**Damping of silicon current oscillations by desynchronised oxide domains**

**Result**

A silicon electrode carries many independent oxide domains, which all begin an oxidation and dissolution cycle at the same instant. Every cycle time is a fresh independent draw with mean T and standard deviation s. To leading order in s/T, the fundamental of the total current is multiplied in each interval T by

exp(−2π²s²/T²).

Its amplitude therefore falls to 1/e after

n_e = T²/(2π²s²) cycles,

which is the time n_e T.

**Premises and conventions**

1. There are N statistically identical, independent domains. A potential step at t = 0 starts a cycle in each of them.

2. The successive cycle times τ₁, τ₂, … of a domain are independent and follow one law. Write τ = T(1 + εX) with ε = s/T. The variable X is bounded, has mean 0 and variance 1, and keeps its law as ε → 0. Let ε be small enough that τ is positive.

3. Each cycle start releases the same current pulse g, where g(t) is the current at a time t after the start. The pulse is bounded, has finite duration and vanishes for t < 0. Pulses add if they overlap.

4. The total current I(t) means its expected value. By the law of large numbers, the measured current per domain tends to I(t)/N at each fixed t as N → ∞.

E denotes an expected value. The Laplace transform of g is G(p) = ∫₀^∞ g(t) e^(−pt) dt, and G(2πi/T) is taken to be nonzero, so that the pulse has a fundamental. "Cycles" counts intervals of length T.

**Proof**

*Step 1: the total current.* The cycle numbered n = 0, 1, 2, … starts at S_n = τ₁ + … + τ_n, with S₀ = 0. Adding the pulses of all cycles and domains gives

I(t) = N Σ_n E g(t − S_n).

A delay by S_n multiplies the transform of the pulse by e^(−pS_n). Since the cycle times are independent and share one law,

E e^(−pS_n) = φ(p)^n, with φ(p) = E e^(−pτ).

For Re p > 0 the positivity of τ gives |φ(p)| < 1. The geometric series then converges, and the transform of I is

Î(p) = N G(p)/[1 − φ(p)].

*Step 2: what the fundamental is.* The pulse has finite duration and τ is bounded, so G and φ are analytic for all complex p. Hence Î continues to the whole plane, and its singularities are poles at roots of φ(p) = 1. A simple pole p₁ contributes a term proportional to e^(p₁t) to the current.

Without spread, φ(p) = e^(−pT), and the roots are 2πim/T with integer m. The pair m = ±1 has period T. The fundamental at small spread is the contribution of the two poles that grow continuously out of this pair. Taking the residue at p₁ and adding the complex conjugate gives

I₁(t) = 2N Re{ G(p₁) e^(p₁t) / E[τ e^(−p₁τ)] }.

As ε → 0, the denominator tends to T and G(p₁) tends to G(2πi/T), which is nonzero. The fundamental is thus present at small ε, and its envelope is proportional to e^(t Re p₁).

*Step 3: existence of the pole.* Put q = pT. The pole condition becomes

F(q, ε) = E exp[−q(1 + εX)] − 1 = 0.

At q = 2πi and ε = 0, F vanishes and ∂F/∂q = −e^(−2πi) = −1. Since F is analytic and this derivative is nonzero, the implicit function theorem gives one root q(ε) near 2πi, analytic in ε. The pole is simple for small ε.

*Step 4: position of the pole.* Define M(y) = E e^(−yX). The mean of X is 0 and its variance is 1, so

M(y) = 1 + y²/2 + O(y³), and ln M(y) = y²/2 + O(y³).

The pole condition reads e^(−q) M(εq) = 1. Taking the logarithm on the branch that gives q = 2πi at ε = 0,

q = 2πi + ln M(εq) = 2πi + ε²q²/2 + O(ε³).

On the right, q² may be replaced by (2πi)² = −4π² within the stated order. Therefore

q = 2πi − 2π²ε² + O(ε³).

*Step 5: decay per cycle.* When t grows by T, the envelope is multiplied by

e^(Re q) = exp[−2π²s²/T² + O(ε³)].

With Λ = 2π²s²/T², the leading-order envelope after n cycles is e^(−nΛ) times its initial value. Setting nΛ = 1 gives n_e = T²/(2π²s²). This proves the result.

**Two consequences**

*Harmonics.* For a fixed integer m ≥ 1, the same expansion about 2πim gives q = 2πim − 2π²m²ε² + O(ε³). The decay exponent of the m-th harmonic is m² times that of the fundamental, to leading order.

*Role of the fresh draws.* Independence between successive cycles makes the variance of S_n equal to ns². If each domain instead kept its first cycle time for good, S_n would be nτ₁ with variance n²s². The product φ(p)^n in Step 1 would then be lost, so the proof does not cover that case.

**A law that can be solved in closed form**

Let the cycle times follow a gamma law with integer shape k = T²/s² ≥ 3. This law is unbounded, so it is treated directly here. Its transform is

φ(p) = (1 + pT/k)^(−k).

Leave out the common start at t = 0. The later cycle starts of one domain have an expected rate u(t), whose transform is

φ/(1 − φ) = 1/[(1 + pT/k)^k − 1].

The denominator has k simple roots, p_m = (k/T)(e^(2πim/k) − 1) with m = 0, …, k − 1. Its derivative at p_m is T e^(−2πim/k). Partial fractions therefore give

u(t) = (1/T) Σ_m e^(2πim/k) e^(p_m t).

The terms m = 1 and m = k − 1 are complex conjugates. Together they form the fundamental

(2/T) e^(−Γt/T) cos(νt/T + 2π/k),

with Γ = k[1 − cos(2π/k)] and ν = k sin(2π/k). Convolution with the pulse g changes the amplitude and phase of this term and leaves Γ unchanged. Expanding the cosine for large k gives Γ = 2π²/k + O(1/k³). Its leading term is 2π²s²/T², in agreement with the general result.

The leading-order decay exponent Λ = 2π²s²/T² is compared with the exact Γ of the gamma law in the figure, which shows both against the relative spread s/T, with points at the square shapes k = 4, 9, 16, …, 100. At small spread the points lie on the curve, and at larger spread they fall below it. For k = 4, where s/T is 50 percent, Γ is 4 and Λ is 4.93, so the leading-order formula overestimates the damping there.

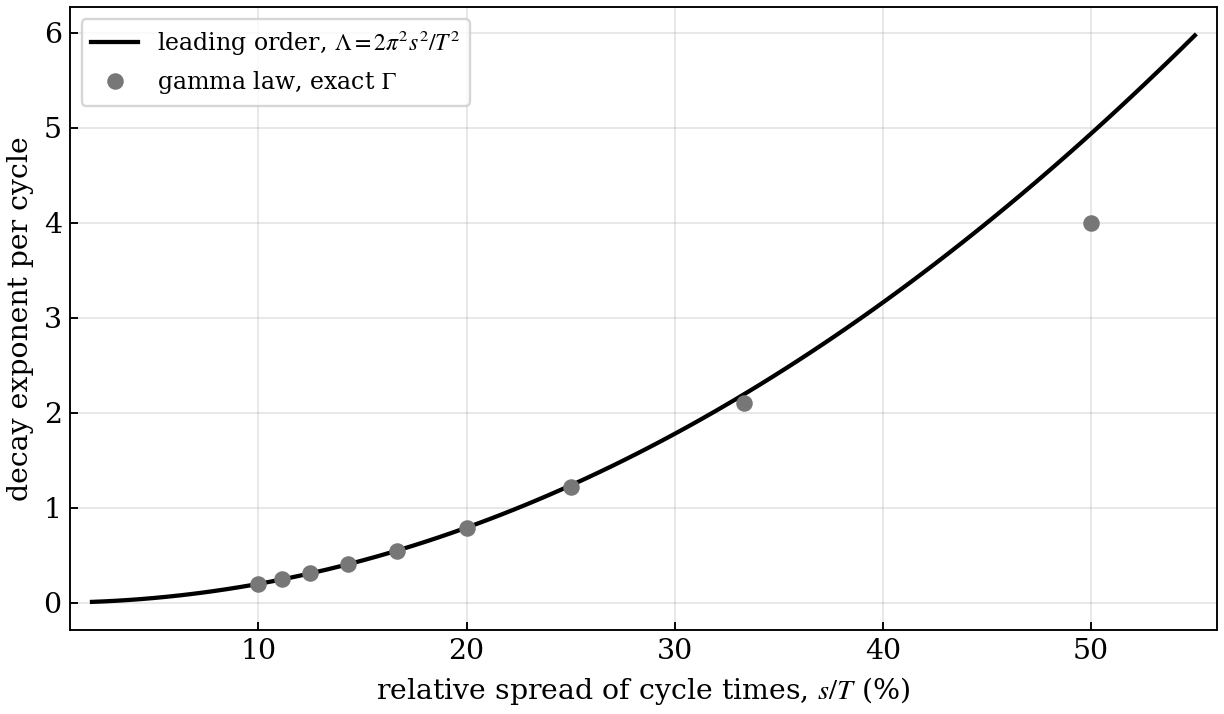

**Numerical illustration: p-Si after a potential step**

Consider a model p-Si electrode whose domains are started together by a potential step. The spread of the cycle times is s/T = 10 percent, drawn afresh in every cycle, and the mean cycle time is assumed to be T = 40 s.

- Decay exponent per cycle: Λ = 2π²s²/T² = 0.197.
- Amplitude factor per cycle: e^(−Λ) = 0.821.
- 1/e life: n_e = 1/Λ = 5.07 cycles, or n_e T = 203 s.
- Fraction of the initial envelope left after 10 cycles: e^(−10Λ) = 0.139.

For the gamma law, this spread corresponds to k = 100. The closed form gives Γ = 0.19733 per cycle, against Λ = 0.19739 from the leading-order formula. The life in seconds rests on the assumed T, whereas the life in cycles depends on the ratio s/T alone.